# Layer-thickness balance in solid-phase regrowth

In solid-phase regrowth a metal film M first consumes a surface layer of a GaAs substrate and forms a ternary phase $\mathrm{M}_x\mathrm{GaAs}$. An overlayer of an element S then takes the metal out of the ternary to form a compound with it, and the Ga and As that are set free return to the substrate as GaAs. We assume that this compound is MS, with one atom of S per metal atom.

This page derives from the conservation of atoms how thick the regrown GaAs is and how thick the overlayer has to be. If a metal film of thickness $h_\mathrm{M}$ passes wholly into the ternary and is then fully converted to MS, the two thicknesses are

$$
h_\mathrm{reg}=\frac{h_\mathrm{M}V_\mathrm{GaAs}}{x\,V_\mathrm{M}},\qquad
h_\mathrm{S}^{\min}=\frac{h_\mathrm{M}V_\mathrm{S}}{V_\mathrm{M}},
$$

where the $V$ are molar volumes.

## Conventions

Five phases take part. Each molar volume refers to one mole of the formula unit in the table, so $V_\mathrm{GaAs}$ is the volume that holds one mole of Ga together with one mole of As.

| Label | Formula unit | Molar volume | Thickness at the start |
|---|---|---|---|
| GaAs | GaAs | $V_\mathrm{GaAs}$ | substrate |
| T | $\mathrm{M}_x\mathrm{GaAs}$ | $V_\mathrm{T}$ | 0 |
| M | M | $V_\mathrm{M}$ | $h_\mathrm{M}$ |
| MS | MS | $V_\mathrm{MS}$ | 0 |
| S | S | $V_\mathrm{S}$ | $h_\mathrm{S}$ |

The symbols $h_\mathrm{M}$ and $h_\mathrm{S}$ denote the deposited thicknesses, and $d_i$ denotes the thickness of film $i$ at any moment of the reaction.

The coordinate $z$ is normal to the surface and is fixed to the untouched part of the substrate. Its origin is the original GaAs surface, and it increases towards the overlayer. The upper boundary of the GaAs lies at $z_\mathrm{G}$. Thus $z_\mathrm{G}=0$ at the start, and $z_\mathrm{G}<0$ means that GaAs has been consumed.

## Premises

1. **Planar stack.** Each phase forms a dense, flat layer of uniform thickness over the same fixed area $A$. From the bottom up the order is GaAs, T, M, MS, S, and an absent phase has zero thickness. The substrate is thicker than any depth that is consumed.
2. **Closed stack.** No atoms of M, S, Ga or As enter or leave the stack.
3. **Fixed compositions.** The five phases of the table are the phases allowed. Each has the composition of its formula, with a constant $x>0$, and dissolves no further atoms.
4. **Fixed molar volumes.** Each phase has a constant molar volume, and all thicknesses refer to one temperature. GaAs that is formed anew grows on the substrate boundary and has the molar volume of the substrate.
5. **Sequence.** In a first stage all of the metal is bound in the ternary, before any MS forms.
6. **Completion.** In a second stage the overlayer converts the ternary to MS and GaAs, with no free metal reappearing, until either the ternary or the overlayer is used up.

Steps 1 to 4 use premises 1 to 4. Premises 5 and 6 enter in steps 5 and 6.

## Step 1: thicknesses as amounts per area

By premise 1 a film of thickness $d_i$ has the volume $Ad_i$. By premise 4 it contains $Ad_i/V_i$ moles of formula units. Its amount per unit area is therefore

$$
n_i=\frac{d_i}{V_i}. \tag{1}
$$

We write $m$ and $s$ for the deposited amounts of metal and overlayer per unit area:

$$
m=\frac{h_\mathrm{M}}{V_\mathrm{M}},\qquad s=\frac{h_\mathrm{S}}{V_\mathrm{S}}. \tag{2}
$$

For the substrate we count the change $\Delta n_\mathrm{G}$ in the amount of GaAs per unit area since the start. The untouched part of the substrate stays in place, so a change in the volume of GaAs is a displacement of its upper boundary:

$$
z_\mathrm{G}=V_\mathrm{GaAs}\,\Delta n_\mathrm{G}. \tag{3}
$$

## Step 2: conservation of each element

By premise 2 the total amount of each element is constant, and by premise 3 it is found by counting formula units.

A metal atom is in the free metal, in the ternary, which holds $x$ of them per formula unit, or in MS, which holds one:

$$
n_\mathrm{M}+x\,n_\mathrm{T}+n_\mathrm{MS}=m. \tag{4}
$$

An atom of S is in the overlayer or in MS:

$$
n_\mathrm{S}+n_\mathrm{MS}=s. \tag{5}
$$

A Ga atom that has left the substrate is in the ternary, which holds one per formula unit:

$$
\Delta n_\mathrm{G}+n_\mathrm{T}=0. \tag{6}
$$

The count of As gives equation (6) again, because both phases that contain Ga or As contain them in the ratio one to one.

Equations (4), (5) and (6) are independent, since each contains an unknown that the other two lack: $n_\mathrm{M}$, $n_\mathrm{S}$ and $\Delta n_\mathrm{G}$ respectively. Three independent linear equations for five unknowns leave two quantities free.

## Step 3: two reactions describe every state

We choose as the two free quantities

$$
\xi_1=n_\mathrm{T}+\frac{n_\mathrm{MS}}{x},\qquad \xi_2=\frac{n_\mathrm{MS}}{x}. \tag{7}
$$

Solving these definitions gives $n_\mathrm{MS}=x\xi_2$ and $n_\mathrm{T}=\xi_1-\xi_2$. Inserting both in (4) gives $n_\mathrm{M}=m-x(\xi_1-\xi_2)-x\xi_2=m-x\xi_1$. Equations (5) and (6) supply the other two amounts, so that

$$
\begin{aligned}
n_\mathrm{M}&=m-x\xi_1, & n_\mathrm{S}&=s-x\xi_2,\\
n_\mathrm{T}&=\xi_1-\xi_2, & n_\mathrm{MS}&=x\xi_2,\\
\Delta n_\mathrm{G}&=\xi_2-\xi_1. &&
\end{aligned} \tag{8}
$$

The meaning of $\xi_1$ and $\xi_2$ can be read from (8). Raising $\xi_1$ by one mole per unit area removes $x$ moles of metal and one mole of GaAs and creates one mole of ternary. It is the extent per unit area of the reaction

$$
x\,\mathrm{M}+\mathrm{GaAs}\longrightarrow \mathrm{M}_x\mathrm{GaAs}. \tag{R1}
$$

Raising $\xi_2$ by one mole per unit area removes one mole of ternary and $x$ moles of S and creates $x$ moles of MS and one mole of GaAs. It is the extent per unit area of

$$
\mathrm{M}_x\mathrm{GaAs}+x\,\mathrm{S}\longrightarrow x\,\mathrm{MS}+\mathrm{GaAs}. \tag{R2}
$$

Equation (8) is the general solution of the conservation laws, so every state allowed by premises 1 to 4 is a combination of these two reactions.

No film can have a negative thickness. The four conditions $n_\mathrm{MS}\ge0$, $n_\mathrm{T}\ge0$, $n_\mathrm{M}\ge0$ and $n_\mathrm{S}\ge0$ become, in this order,

$$
0\le\xi_2\le\xi_1\le\frac{m}{x},\qquad \xi_2\le\frac{s}{x}. \tag{9}
$$

## Step 4: what counts as regrown

Equations (3), (6) and (8) give the position of the GaAs boundary at time $t$:

$$
z_\mathrm{G}(t)=-V_\mathrm{GaAs}\,n_\mathrm{T}(t)=V_\mathrm{GaAs}\,[\xi_2(t)-\xi_1(t)]. \tag{10}
$$

The boundary moves down while the amount of ternary grows and moves up while it shrinks.

The crystal below the deepest position of the boundary has never reacted. Any GaAs that lies above this position at the final time $t_\mathrm{f}$ occupies a place from which GaAs had been removed, so it has been formed anew. We therefore define the regrown thickness as the distance from the deepest position to the final one:

$$
\begin{aligned}
h_\mathrm{reg}&=z_\mathrm{G}(t_\mathrm{f})-\min_t z_\mathrm{G}(t)\\
&=V_\mathrm{GaAs}\left[\max_t n_\mathrm{T}(t)-n_\mathrm{T}(t_\mathrm{f})\right].
\end{aligned} \tag{11}
$$

Two amounts of ternary thus fix the regrown thickness: the greatest amount present at any time, and the amount left at the end.

## Step 5: the first stage consumes GaAs

By premise 5 no MS forms in the first stage, so $\xi_2=0$. The stage ends when the free metal is gone. Setting $n_\mathrm{M}=0$ in (8) gives

$$
\xi_1=\frac{m}{x},\qquad n_\mathrm{T}=\frac{m}{x}. \tag{12}
$$

By (9) the amount $n_\mathrm{T}=\xi_1-\xi_2$ cannot exceed $m/x$, so (12) is the maximum that (11) requires. From (10) and (2), the boundary then lies at $z_\mathrm{G}=-h_\mathrm{c}$, with the consumed depth

$$
h_\mathrm{c}=V_\mathrm{GaAs}\,\frac{m}{x}=\frac{h_\mathrm{M}V_\mathrm{GaAs}}{x\,V_\mathrm{M}}. \tag{13}
$$

From (1), the ternary has at this moment the thickness

$$
d_\mathrm{T}=V_\mathrm{T}\,\frac{m}{x}=\frac{h_\mathrm{M}V_\mathrm{T}}{x\,V_\mathrm{M}}. \tag{14}
$$

The factor $1/x$ appears because $x$ metal atoms are spent for each formula unit of GaAs removed. At a given amount of metal, a ternary richer in metal consumes less of the substrate.

## Step 6: the second stage returns GaAs

By premise 6 the free metal stays absent, so $\xi_1$ keeps the value $m/x$ while $\xi_2$ rises from zero. Differentiating (10) gives the velocity of the boundary, $\mathrm{d}z_\mathrm{G}/\mathrm{d}t=V_\mathrm{GaAs}\,\mathrm{d}\xi_2/\mathrm{d}t$. Integrating from the start $t_1$ of the second stage to its end gives

$$
h_\mathrm{reg}=\int_{t_1}^{t_\mathrm{f}}V_\mathrm{GaAs}\,\frac{\mathrm{d}\xi_2}{\mathrm{d}t}\,\mathrm{d}t=V_\mathrm{GaAs}\,\xi_2(t_\mathrm{f}). \tag{15}
$$

The integral depends on the final extent and not on the rate law by which that extent is reached.

The stage stops at the first of the two upper limits on $\xi_2$ in (9). The ternary is used up at $\xi_2=m/x$, and the overlayer is used up at $\xi_2=s/x$. Hence $\xi_2(t_\mathrm{f})=\min(m,s)/x$, and with (2)

$$
h_\mathrm{reg}=\frac{V_\mathrm{GaAs}}{x}\,\min\!\left(\frac{h_\mathrm{M}}{V_\mathrm{M}},\,\frac{h_\mathrm{S}}{V_\mathrm{S}}\right). \tag{16}
$$

## Step 7: the least overlayer and the full regrown thickness

*Full conversion* means that all of the metal ends up in MS, so that $n_\mathrm{M}=n_\mathrm{T}=0$ at the end. Equation (4) then gives $n_\mathrm{MS}=m$, and equation (5) gives $n_\mathrm{S}=s-m$. This amount cannot be negative, so $s\ge m$ is necessary.

Under premise 6 the condition is also sufficient. For $s\ge m$ the second stage ends at $\xi_2=m/x=\xi_1$, where (8) gives $n_\mathrm{M}=n_\mathrm{T}=0$.

By (2) the condition $s\ge m$ reads $h_\mathrm{S}/V_\mathrm{S}\ge h_\mathrm{M}/V_\mathrm{M}$. The least overlayer thickness for full conversion is therefore

$$
\boxed{\,h_\mathrm{S}^{\min}=\frac{h_\mathrm{M}V_\mathrm{S}}{V_\mathrm{M}}\,} \tag{17}
$$

For $h_\mathrm{S}\ge h_\mathrm{S}^{\min}$ the first argument of the minimum in (16) applies, and the regrown thickness is

$$
\boxed{\,h_\mathrm{reg}=\frac{h_\mathrm{M}V_\mathrm{GaAs}}{x\,V_\mathrm{M}}\,} \tag{18}
$$

Comparison with (13) shows that $h_\mathrm{reg}=h_\mathrm{c}$. The second stage restores all of the GaAs that the first stage consumed, and the boundary returns to $z_\mathrm{G}=0$. The regrown layer occupies the interval from $z=-h_\mathrm{reg}$ to $z=0$, directly below the original surface.

Above it lie the compound and the unused part of the overlayer. By (1) their thicknesses are

$$
d_\mathrm{MS}=\frac{h_\mathrm{M}V_\mathrm{MS}}{V_\mathrm{M}},\qquad
d_\mathrm{S}=V_\mathrm{S}(s-m)=h_\mathrm{S}-h_\mathrm{S}^{\min}. \tag{19}
$$

Neither $V_\mathrm{T}$ nor $V_\mathrm{MS}$ appears in (17) or (18). The index $x$ is absent from (17) because each metal atom ends up with one atom of S, whatever the composition of the intermediate phase.

## Consequences

### Choosing the films for a required regrown thickness

Solving (18) for $h_\mathrm{M}$ and inserting the result in (17) gives the films needed for a prescribed $h_\mathrm{reg}$:

$$
h_\mathrm{M}=\frac{x\,V_\mathrm{M}}{V_\mathrm{GaAs}}\,h_\mathrm{reg},\qquad
h_\mathrm{S}\ge\frac{x\,V_\mathrm{S}}{V_\mathrm{GaAs}}\,h_\mathrm{reg}. \tag{20}
$$

The metal thickness sets the depth of regrowth. Overlayer material beyond $h_\mathrm{S}^{\min}$ adds to $d_\mathrm{S}$ in (19) and leaves $h_\mathrm{reg}$ unchanged.

### An overlayer that is too thin

For $h_\mathrm{S}<h_\mathrm{S}^{\min}$ define $r=s/m=h_\mathrm{S}/h_\mathrm{S}^{\min}$, which is less than 1. The second stage stops at $\xi_2=rm/x$, and (8) leaves the amount $n_\mathrm{T}=(1-r)m/x$ of ternary. Equations (15), (10) and (1) then give

$$
h_\mathrm{reg}=r\,h_\mathrm{c},\qquad
z_\mathrm{G}=-(1-r)\,h_\mathrm{c},\qquad
d_\mathrm{T}=(1-r)\,\frac{h_\mathrm{M}V_\mathrm{T}}{x\,V_\mathrm{M}}. \tag{21}
$$

A layer of ternary remains between the GaAs and the compound MS, and the GaAs boundary stays below the original surface. In this regime $h_\mathrm{reg}=h_\mathrm{S}V_\mathrm{GaAs}/(xV_\mathrm{S})$, so the overlayer sets the regrown thickness.

### The height of the stack

The top of the stack lies at $z_\mathrm{top}=z_\mathrm{G}+d_\mathrm{T}+d_\mathrm{M}+d_\mathrm{MS}+d_\mathrm{S}$. Multiplying each amount in (8) by its molar volume and collecting the terms in $\xi_1$ and $\xi_2$ gives

$$
z_\mathrm{top}=h_\mathrm{M}+h_\mathrm{S}+\xi_1\,\Delta V_1+\xi_2\,\Delta V_2, \tag{22}
$$

with the reaction volumes of (R1) and (R2),

$$
\begin{aligned}
\Delta V_1&=V_\mathrm{T}-xV_\mathrm{M}-V_\mathrm{GaAs},\\
\Delta V_2&=xV_\mathrm{MS}+V_\mathrm{GaAs}-V_\mathrm{T}-xV_\mathrm{S}.
\end{aligned} \tag{23}
$$

At full conversion $\xi_1=\xi_2=m/x$. The volumes of the ternary and of GaAs cancel in the sum $\Delta V_1+\Delta V_2$, and the top of the stack has moved by

$$
\Delta z_\mathrm{top}=\frac{h_\mathrm{M}}{V_\mathrm{M}}\,\left(V_\mathrm{MS}-V_\mathrm{M}-V_\mathrm{S}\right). \tag{24}
$$

The stack ends up lower than it began if $V_\mathrm{MS}<V_\mathrm{M}+V_\mathrm{S}$. 

### Metal that bypasses the ternary

Now drop premises 5 and 6, and require just that the final state be fully converted. Adding (R1) and (R2) and dividing by $x$ gives the direct reaction $\mathrm{M}+\mathrm{S}\to\mathrm{MS}$. This reaction is thus contained in (8), as an equal advance of $\xi_1$ and $\xi_2$. By (10) it leaves the GaAs boundary where it is.

The necessity of $s\ge m$ in step 7 followed from (4) and (5) applied to the final state. The least thickness (17) and the final thicknesses (19) therefore hold for any sequence of reactions that ends in full conversion.

The regrown thickness does depend on the sequence. Let $f$ be the greatest fraction of the metal that is bound in the ternary at any one time, $f=x\max_t n_\mathrm{T}/m$. With $n_\mathrm{T}(t_\mathrm{f})=0$, equation (11) becomes

$$
h_\mathrm{reg}=f\,\frac{h_\mathrm{M}V_\mathrm{GaAs}}{x\,V_\mathrm{M}}. \tag{25}
$$

Equation (4) gives $xn_\mathrm{T}=m-n_\mathrm{M}-n_\mathrm{MS}\le m$, so $0\le f\le1$. The value $f=1$ is equivalent to $n_\mathrm{M}=n_\mathrm{MS}=0$ at some moment, which is the state that premise 5 prescribes. Equation (18) is thus the greatest regrown thickness that a given metal film can produce under premises 1 to 4.

To see how $f$ arises, let the metal react at both of its faces from $t=0$, with the model rate laws $xn_\mathrm{T}=k_\mathrm{T}\sqrt t$ and $n_\mathrm{MS}=k_\mathrm{MS}\sqrt t$ and positive constants $k_\mathrm{T}$ and $k_\mathrm{MS}$. By (4) the free metal is gone when $\sqrt t=m/(k_\mathrm{T}+k_\mathrm{MS})$. If (R2) then runs to completion, the amount of ternary is greatest at that moment, and

$$
f=\frac{k_\mathrm{T}}{k_\mathrm{T}+k_\mathrm{MS}}. \tag{26}
$$

Equation (18) is recovered in the limit $k_\mathrm{MS}/k_\mathrm{T}\to0$.

## Range of validity

Equations (17) and (18) presuppose a planar, closed stack of the five stated phases with fixed compositions and molar volumes (premises 1 to 4). Under these premises (17) is a necessary condition for full conversion, and (18) is an upper bound on the regrown thickness. With the sequence and completion of premises 5 and 6, and with $h_\mathrm{S}\ge h_\mathrm{S}^{\min}$, conversion is full and the bound is reached.

## Numerical illustration: Ge/Pd on GaAs

Take a model stack with M = Pd and S = Ge that obeys premises 1 to 6. The ternary is $\mathrm{Pd_4GaAs}$, so $x=4$, and the two stages are

$$
4\,\mathrm{Pd}+\mathrm{GaAs}\to\mathrm{Pd_4GaAs},\qquad
\mathrm{Pd_4GaAs}+4\,\mathrm{Ge}\to4\,\mathrm{PdGe}+\mathrm{GaAs}.
$$

The deposited films are 50 nm of Pd and 120 nm of Ge. The molar volumes below are assumed round parameters, so the thicknesses that follow are those of the model.

| Phase | Assumed molar volume (cm³/mol) |
|---|---|
| Pd | 9 |
| Ge | 14 |
| GaAs | 27 |
| $\mathrm{Pd_4GaAs}$ | 55 |
| PdGe | 20 |

By (2) the deposited amounts are $m$ = 0.00556 mol/m² and $s$ = 0.00857 mol/m². By (17) each nanometre of Pd needs 1.56 nm of Ge, so the least overlayer thickness is $h_\mathrm{S}^{\min}$ = 77.8 nm. The deposited Ge is thicker than this, and conversion is full.

By (18) each nanometre of Pd consumes and then returns 0.750 nm of GaAs, so $h_\mathrm{reg}$ = 37.5 nm.

The reaction volumes (23) are $\Delta V_1$ = -8.0 cm³/mol and $\Delta V_2$ = -4.0 cm³/mol. Both are negative, so the top of the model stack moves down in both stages. Equations (1), (8), (10) and (22) give the following thicknesses and positions, all in nm. The middle of stage 2 is the state with $\xi_2=m/(2x)$.

| Quantity | As deposited | End of stage 1 | Middle of stage 2 | End of stage 2 |
|---|---|---|---|---|
| Top of stack, $z_\mathrm{top}$ | 170.0 | 158.9 | 156.1 | 153.3 |
| Ge | 120.0 | 120.0 | 81.1 | 42.2 |
| PdGe | 0 | 0 | 55.6 | 111.1 |
| Pd | 50.0 | 0 | 0 | 0 |
| $\mathrm{Pd_4GaAs}$ | 0 | 76.4 | 38.2 | 0 |
| GaAs boundary, $z_\mathrm{G}$ | 0 | -37.5 | -18.8 | 0 |

In each column the film thicknesses added to $z_\mathrm{G}$ give $z_\mathrm{top}$, up to rounding. The net lowering of the top is 16.7 nm, in agreement with (24). The final model contact consists of 37.5 nm of regrown GaAs, ending at the original surface, under 111.1 nm of PdGe and 42.2 nm of unused Ge.

The regrown GaAs and the PdGe thicken in proportion to the deposited Ge, and the remaining ternary shrinks, until the ternary vanishes at $h_\mathrm{S}^{\min}$ = 77.8 nm. Beyond this point $h_\mathrm{reg}$ stays at 37.5 nm, and any further Ge is left unused. The curves give the final thicknesses against $h_\mathrm{S}$ for 50 nm of Pd and the assumed molar volumes.

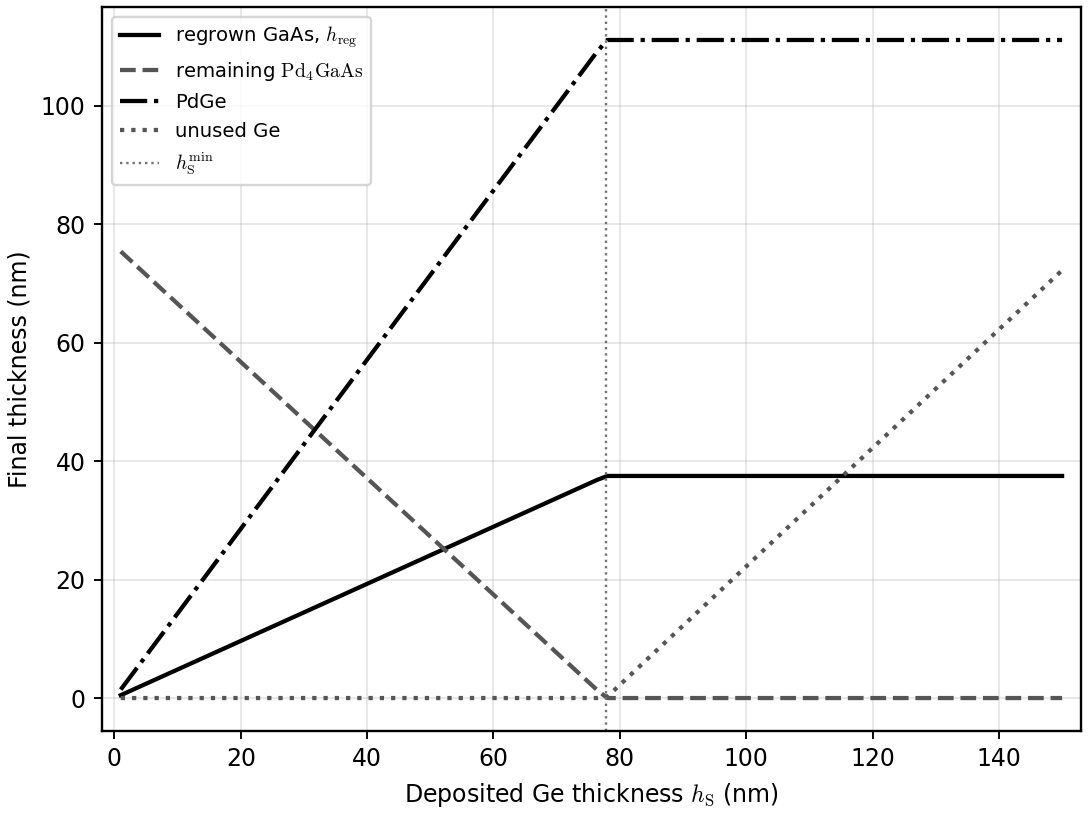

